A spin helix in a (001) zinc-blende quantum well lives forever when the Rashba coupling $\alpha$ equals the linear Dresselhaus coupling $\beta$. Suppose one is found to decay. Is the cause a mismatch $\delta=\beta-\alpha$, or the cubic Dresselhaus term of strength $\gamma$? A density sweep can decide, because mismatch obeys a strict bound.

**Claim.** At fixed $\delta$, temperature and momentum relaxation time $\tau$, multiplying the density $n$ by $r>1$ multiplies a pure mismatch rate by less than $r$.

**Proof.** For weak precession, random precession in the leftover field gives $\Gamma_{\rm mis}=\delta^2\langle k^2\rangle\tau/\hbar^2$, averaged with weight $-\partial f/\partial E$, where $f$ is the Fermi function. Integrating by parts,

$$\langle E\rangle=\frac{\int_0^\infty f\,dE}{f(0)}=\frac{E_F}{1-e^{-E_F/k_BT}},\qquad E_F=\frac{\pi\hbar^2n}{m}.$$

Since $k^2\propto E$, $\Gamma_{\rm mis}/n\propto 1/(1-e^{-E_F/k_BT})$, which falls as $n$ grows. ∎

The cubic field grows as $\gamma k^3$, so its rate weights carriers by $k^6$ and no such bound holds.

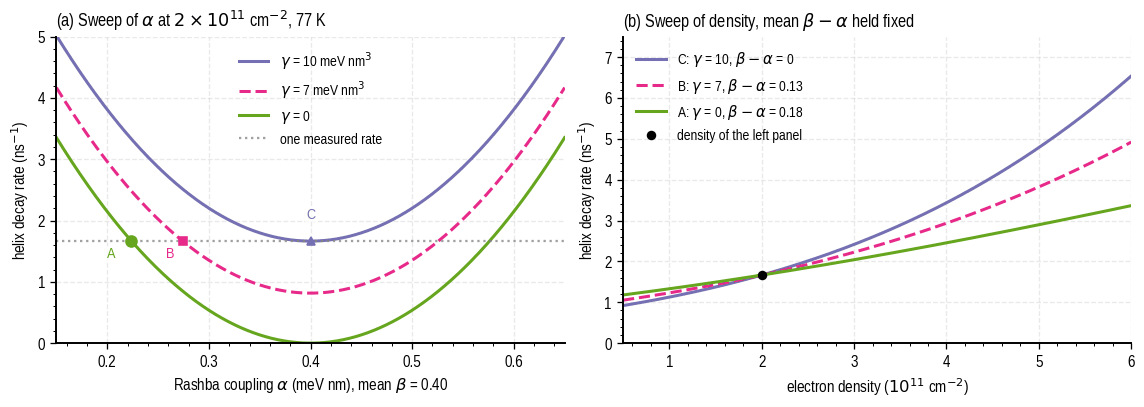

**Test.** These are model rates for $m=0.07\,m_0$ and constant $\tau=1.19$ ps; the dotted "measured" rate is hypothetical. In (a) it is met by A (mismatch only), B (both causes) and C (cubic only), so one rate cannot choose between them.

In (b), go from the black dot to the right edge. The density triples, so the ceiling for pure mismatch is $3\times1.67\approx5.0$ ns⁻¹. Only one curve breaks through it. The dashed one ends just beneath, so the bound alone does not expose a mixture. The full formula does: with $E_F/k_BT=1.03$ at the dot, pure mismatch must grow by

$$3\,\frac{1-e^{-1.03}}{1-e^{-3.09}}\approx2.02,$$

whatever the value of $\delta$. The pure cubic curve grows by about 3.93, whatever the value of $\gamma$. (A fully degenerate gas would give $3^3=27$; thermal carriers already dominate at the lower density.)

The two rates add, so a measured growth factor $R$ yields the cubic share at the dot:

$$p\approx\frac{R-2.02}{3.93-2.02}.$$

The dashed curve has $R\approx2.95$, hence $p\approx0.49$. This predicts what a sweep of $\alpha$ at the original density should leave once the mismatch is tuned away: slightly under half the dotted level. The bottom of the dashed parabola in (a) confirms it.

**Measurement plan.** Use two gates to set density and Rashba field separately. At 77 K, sweep $\alpha$ through the minimum decay rate at both $2$ and $6\times10^{11}$ cm⁻². Each minimum marks the mean $\beta$ at that density, so $\gamma$ need not be known. Compare rates at equal offsets in $\alpha$, on the same side of each minimum, to get $R$. Correct each rate for any change in $\tau$, including electron–electron collisions, which the mobility hardly registers. Then obtain $p$ from $R$ and compare it with the share left at the lower-density minimum. Agreement shows that this remainder grows as the cubic term requires.